Gaussian samples in correlated least squares: what changes for an MSD slope

Setup

Take n independent, identically distributed samples y, each a mean-square displacement (MSD) curve at p lags, with mean bX, X = (1, …, p)ᵀ, and invertible covariance C. Generalised least squares estimates the slope b from the sample mean ȳ as Aȳ, with A = XᵀC⁻¹/F, F = XᵀC⁻¹X and variance 1/(nF). Replacing C by the sample covariance Ĉ (divisor n − 1, singular for n ≤ p) gives b̂ and F̂.

Where the assumption enters

Gaussian y is used twice. First, it makes (n − 1)Ĉ a Wishart matrix, so for n > p + 2

E[Ĉ⁻¹] = C⁻¹(n − 1)/(n − p − 2).

This inflates the mean of F̂, the apparent precision, and of χ² for a fixed residual. Second, it makes Ĉ independent of ȳ, so b̂ is unbiased. Squared displacements are non-negative, hence not Gaussian.

Dropping it

Let κ denote the joint cumulants of y, ε = ȳ − bX and Δ = Ĉ − C. We assume finite moments, expand at fixed p, average term by term and keep order 1/n. To leading order, ε and Δ are sample means of z = y − bX and zzᵀ − C, so

E[Δᵢⱼεₖ] = κᵢⱼₖ/n,
E[ΔᵢⱼΔₖₗ] = (CᵢₖCⱼₗ + CᵢₗCⱼₖ + κᵢⱼₖₗ)/n.

Since E[Δ] = 0, the series Ĉ⁻¹ = C⁻¹ − C⁻¹ΔC⁻¹ + C⁻¹ΔC⁻¹ΔC⁻¹ − … gives

E[Ĉ⁻¹] = C⁻¹ + [(p + 1)C⁻¹ + C⁻¹KC⁻¹]/n,   (1)

where Kᵢₗ = Σⱼₖ κᵢⱼₖₗ(C⁻¹)ⱼₖ. The p + 1 term is the Wishart factor expanded; K is the correction.

The same series gives b̂ − b = Aε − AΔMε + …, with M = C⁻¹(I − XA). Therefore

E[b̂] − b = −(1/n) Σᵢⱼₖ AᵢκᵢⱼₖMⱼₖ.   (2)

A model for Li in Li₁₀GeP₂S₁₂

Treat the ions as independent three-dimensional random walkers with diffusion coefficient D, one sample per ion. Each takes N ≥ p steps of duration τ. The ν = 3N step components form a vector u of independent, zero-mean Gaussians of variance σ² = 2Dτ.

Averaging the squared k-step displacement over all origins gives yₖ = uᵀQₖu, with Qₖ symmetric, tr Qₖ = 3k and Q₁ = I/N. Thus b = 3σ² = 6Dτ. Differentiating the cumulant generating function −½ ln det(I − 2σ² Σₖ tₖQₖ) at t = 0 yields

Cⱼₖ = 2σ⁴ tr(QⱼQₖ),
κ₁ⱼₖ = 4(b/ν)Cⱼₖ,
κ₁₁ⱼₖ = 24(b/ν)²Cⱼₖ.

The first column of C is (2b²/ν)X, so A = (1, 0, …, 0) and F = ν/(2b²). With K₁₁ = 24p(b/ν)² and tr(MC) = p − 1, equations (1) and (2) become

E[F̂]/F = 1 + (p + 1)/n + 12p/(nν),
E[b̂]/b = 1 − 4(p − 1)/(nν).

For p > 1 the precision is overstated further and D is underestimated, by fractions independent of D and τ.

Size

Assume n = 100 ions and N = 20 steps; the numbers are the model's, not the material's. With C known, the relative standard error (SE) of the slope is √(2/(nν)) = 1.83 %. To first order:

p | (p + 1)/n | 12p/(nν) | slope bias | bias/SE
5 | 6.0 % | 1.0 % | -0.27 % | -0.15
10 | 11.0 % | 2.0 % | -0.60 % | -0.33
20 | 21.0 % | 4.0 % | -1.27 % | -0.69

In each row the correction to the precision is smaller than the Wishart term, and the slope bias is below one SE. Dividing Ĉ⁻¹ by the Wishart factor leaves that bias unchanged, because constants cancel in A. Weights fixed in advance, including those of an unweighted fit, remove it, because the estimate is then linear in ȳ.

How many ions does it take for the bias from estimated weights to be small against the SE? The plot shows the relative SE and the magnitude of the first-order slope bias against n, for N = 20 steps and p = 5, 10 and 20: the bias falls as 1/n, the SE only as 1/√n. The two meet at n = 8(p − 1)²/ν, about 48 ions for p = 20, although p/n is not small there and first order is only a rough guide.

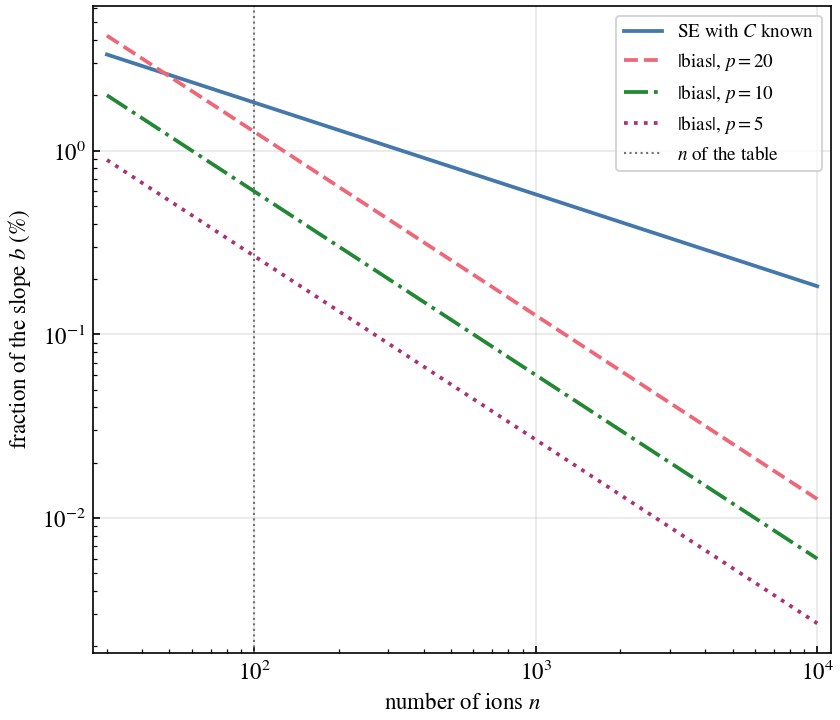

